# How the conversion cap of a closed dose responds to changes

Dear colleague,

You fill a chamber of gas volume $V$ = 1000 cm³ at $T$ = 500 K with trimethylaluminium (TMA) to $p_0$ = 0.01 Torr, close it, and let the gas act on a ZnO film of area $A$ = 10 cm². How deep can the conversion go, and how does that limit move when you change the pressure, volume, area, temperature or gas composition? I will derive the limit, argue each response, and then calculate it.

## The cap

I take the sole reaction to be

$$3\,\mathrm{ZnO(s)}+2\,\mathrm{Al(CH_3)_3(g)}\rightarrow\mathrm{Al_2O_3(s)}+3\,\mathrm{Zn(CH_3)_2(g)}.$$

The gases are ideal and monomeric, the walls take up nothing, and $T$ and $V$ stay constant during a dose. Both solids are pure phases of unit activity, the ZnO is not used up, and its molar volume $V_m$ is constant. At the start there is no dimethylzinc (DMZ). The equilibrium constant $K$ refers to the reaction as written and to the standard pressure $p^\circ$ = 100000 Pa.

Let $\xi$ be the extent of reaction in moles and $e=\xi RT/V$ the same extent expressed as a pressure. The partial pressures are $p_0-2e$ for TMA and $3e$ for DMZ. The Helmholtz energy $F$ changes according to

$$\frac{dF}{d\xi}=RT\ln\frac{Q}{K},\qquad Q=\frac{(3e)^3}{p^\circ\,(p_0-2e)^2}.$$

As $e$ goes from 0 to $p_0/2$, the quotient $Q$ rises monotonically from zero to infinity. Hence $F$ has a single minimum, at $Q=K$, and by the second law a dose starting from $e=0$ cannot pass it. From here on $e$ denotes this equilibrium extent, the root of

$$(3e)^3=Kp^\circ\,(p_0-2e)^2. \tag{1}$$

Each mole of extent consumes three moles of ZnO, so the mean converted depth $d$ obeys

$$d\le d_{\rm eq}=\frac{3eVV_m}{ART}. \tag{2}$$

No rate entered this argument. The predictions below concern $d_{\rm eq}$, which equals your converted depth if the dose reaches equilibrium.

## One sensitivity for all changes

Introduce the fraction of TMA consumed, $x=2e/p_0$. Equations (1) and (2) become

$$\frac{x^3}{(1-x)^2}=\kappa\equiv\frac{8Kp^\circ}{27p_0},\qquad d_{\rm eq}=x\,d_{\rm sup},\qquad d_{\rm sup}=\frac{3p_0VV_m}{2ART}. \tag{3}$$

Here $d_{\rm sup}$ is the depth that the whole supply of TMA would convert. Logarithmic differentiation gives $d\ln\kappa=[3+2x/(1-x)]\,d\ln x$, or

$$s\equiv\frac{d\ln x}{d\ln\kappa}=\frac{1-x}{3-x}. \tag{4}$$

The sensitivity $s$ lies between 0 and 1/3. It tends to 1/3 for $\kappa\to0$, where the accumulated product stops the reaction, and to 0 for $\kappa\to\infty$, where the TMA runs out.

## The changes

**Double the initial pressure.** If $x$ stayed the same, both partial pressures would double and $Q$ would grow by $2^3/2^2=2$. To restore $Q=K$, the fraction consumed must fall, so the cap should grow by less than a factor of two. Since $d_{\rm sup}\propto p_0$ and $\kappa\propto1/p_0$,

$$\frac{\partial\ln d_{\rm eq}}{\partial\ln p_0}=1-s=\frac{2}{3-x}.$$

This exponent lies between 2/3 and 1, so doubling $p_0$ multiplies the cap by a factor between $2^{2/3}$ and 2.

**Double the volume at the same pressure, or double the area.** Neither $V$ nor $A$ appears in (1), so the final gas composition is unchanged. Twice the volume then converts twice as much ZnO and doubles the cap. Twice the area spreads the same conversion more thinly and halves the cap. Both factors are independent of $K$.

**Double the volume with the same amount of TMA.** Now $d_{\rm sup}$ is fixed and $p_0$ halves. At unchanged $x$ this halves $Q$, so the reaction, which makes three gas molecules from two, should go further. With $\kappa\propto V$,

$$\left(\frac{\partial\ln d_{\rm eq}}{\partial\ln V}\right)_{p_0V}=s,$$

and the gain lies between 1 and $2^{1/3}$. Two successive doses at $p_0/2$ in the original chamber, with evacuation between them, give the same gain: each has the same $\kappa$ as the expanded dose and half its supply.

**Add argon.** An inert ideal gas added at fixed $V$, $T$ and TMA partial pressure changes neither partial pressure in $Q$. The cap does not move.

**Raise the temperature.** At a fixed filling pressure a hotter chamber holds less TMA, which lowers the cap. Heating also lowers $K$ for an exothermic reaction and raises it for an endothermic one. The two effects therefore add in the first case and compete in the second. With the standard reaction enthalpy $\Delta H$, the van 't Hoff equation $d\ln K/d\ln T=\Delta H/RT$ gives

$$\left(\frac{\partial\ln d_{\rm eq}}{\partial\ln T}\right)_{p_0}=-1+s\,\frac{\Delta H}{RT}.$$

The cap rises on heating if $\Delta H>RT/s$ and falls if $\Delta H<RT/s$. If you instead heat a chamber that is already filled and closed, $d_{\rm sup}$ is fixed and $p_0\propto T$, and the derivative becomes $s\,(\Delta H/RT-1)$.

**Leave some product in the chamber.** An initial DMZ pressure $q$ raises $Q$ at every extent, so the cap should fall. Equation (1) is replaced by

$$(q+3e)^3=Kp^\circ\,(p_0-2e)^2. \tag{5}$$

Logarithmic differentiation at $q=0$ gives $(dq+3\,de)/e=-4\,de/(p_0-2e)$, that is,

$$\left.\frac{de}{dq}\right|_{q=0}=-s.$$

To first order the cap is multiplied by $1-sq/e$. The forward reaction is blocked altogether when the initial quotient reaches $K$, which happens at $q^*=(Kp^\circ p_0^2)^{1/3}$.

## The sizes

The compiled room-temperature lattice constants of wurtzite ZnO (arXiv:1206.3780) are $a$ = 3.25 Å and $c$ = 5.207 Å. With two formula units per hexagonal cell, $V_m=\sqrt3\,N_Aa^2c/4$ = 14.3 cm³/mol. Your dose contains 3.21 × 10⁻⁷ mol of TMA, and $d_{\rm sup}$ = 6.90 nm. This bound holds for every $K$.

For the equilibrium constant at 500 K I assume three model values, chosen to span the range of $s$. The results that depend on them belong to these models and are not properties of the real ZnO–TMA pair. Solving (3) gives:

| Quantity | Model I | Model II | Model III |
|---|---|---|---|
| $K$ (assumed) | 1 × 10⁻⁸ | 1 × 10⁻⁴ | 1 × 10⁴ |
| $x$ | 0.05820 | 0.64916 | 0.99993 |
| $s$ | 0.320 | 0.149 | 3.35 × 10⁻⁵ |
| $d_{\rm eq}$ (nm) | 0.402 | 4.48 | 6.90 |
| $RT/s$ (kJ/mol) | 13.0 | 27.9 | 1.24 × 10⁵ |
| $q^*$ (Torr) | 9.09 × 10⁻⁴ | 0.0196 | 9.09 |

For the heating step I take $T'$ = 550 K at fixed $p_0$ and assume a constant $\Delta H$ of magnitude 50 kJ/mol, with either sign. The new constant $K'$ follows from $\ln(K'/K)=(\Delta H/R)(1/T-1/T')$. For the leftover product I take $q$ = 0.0005 Torr.

The next table gives the new cap divided by the old one. The first number in each cell comes from solving (3) or (5) afresh. The number in brackets is the estimate made with the original $s$.

| Change | Estimate | Model I | Model II | Model III |
|---|---|---|---|---|
| $p_0$ doubled | $2^{1-s}$ | 1.600 (1.602) | 1.788 (1.803) | 2.000 (2.000) |
| $V$ doubled, same amount | $2^{s}$ | 1.247 (1.248) | 1.100 (1.109) | 1.000 (1.000) |
| Heated, $\Delta H<0$ | $(T/T')(K'/K)^s$ | 0.639 (0.641) | 0.756 (0.772) | 0.909 (0.909) |
| Heated, $\Delta H>0$ | $(T/T')(K'/K)^s$ | 1.286 (1.290) | 1.048 (1.070) | 0.909 (0.909) |
| DMZ left over | $1-sq/e$ | 0.450 (0.450) | 0.977 (0.977) | 1.000 (1.000) |

Every estimate is within 3 percent of the solved value. Endothermic heating raises the cap in models I and II, where $\Delta H$ exceeds $RT/s$, and lowers it in model III, where it does not. In model III the cap follows the supply $p_0V/(AT)$ to the digits shown, so expansion, leftover product and the sign of $\Delta H$ leave no trace there.

The plot below shows the consumed fraction $x=d_{\rm eq}/d_{\rm sup}$, the sensitivity $s$ and the pressure exponent $1-s$ against $\kappa$, from (3) and (4), with models I and II marked for $p_0$ = 0.01 Torr. Model I lies where the product stops the reaction and $s$ is close to 1/3, and model II lies in the crossover. Model III, at $\kappa$ = 2.2 × 10⁸, lies just beyond the right edge, on the plateau where the TMA runs out, $s$ is nearly zero and the cap is proportional to $p_0$.

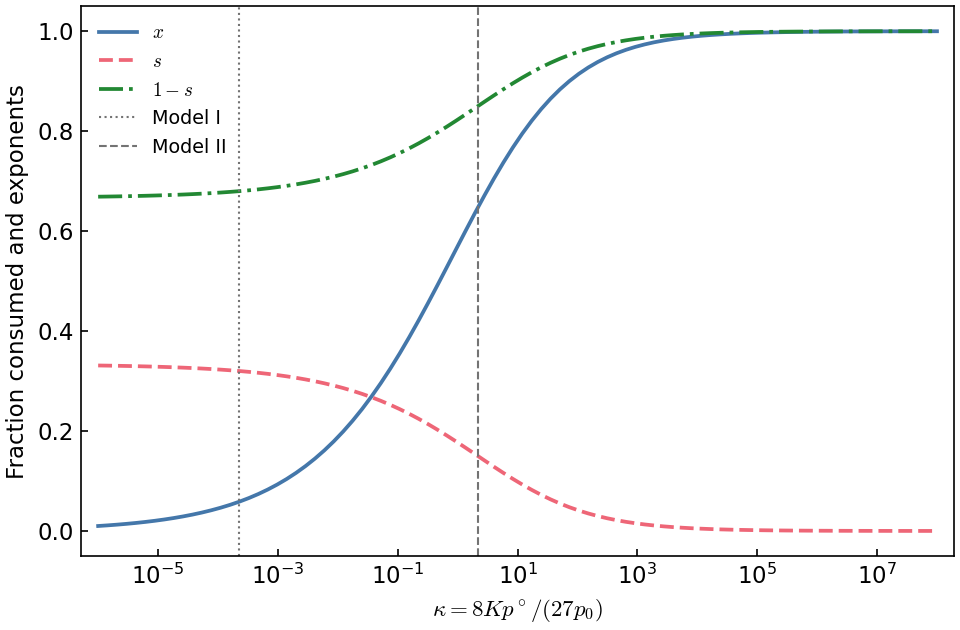

## Reading the constant from two doses

The pressure response can be inverted. Let two doses, at $p_0$ and $2p_0$, both reach equilibrium, and let $r$ be the second depth divided by the first. The second dose has the consumed fraction $rx/2$ and the parameter $\kappa/2$. Dividing the two versions of (3) and taking the square root gives $r^{3/2}(1-x)=2-rx$, so that

$$x=\frac{r^{3/2}-2}{r^{3/2}-r},\qquad K=\frac{27p_0}{8p^\circ}\,\frac{x^3}{(1-x)^2}.$$

These formulas do not contain $V$, $A$ or $V_m$. For $2^{2/3}<r<2$ they give $0<x<1$, with $K\to0$ at the lower end of the interval and $K\to\infty$ at the upper end.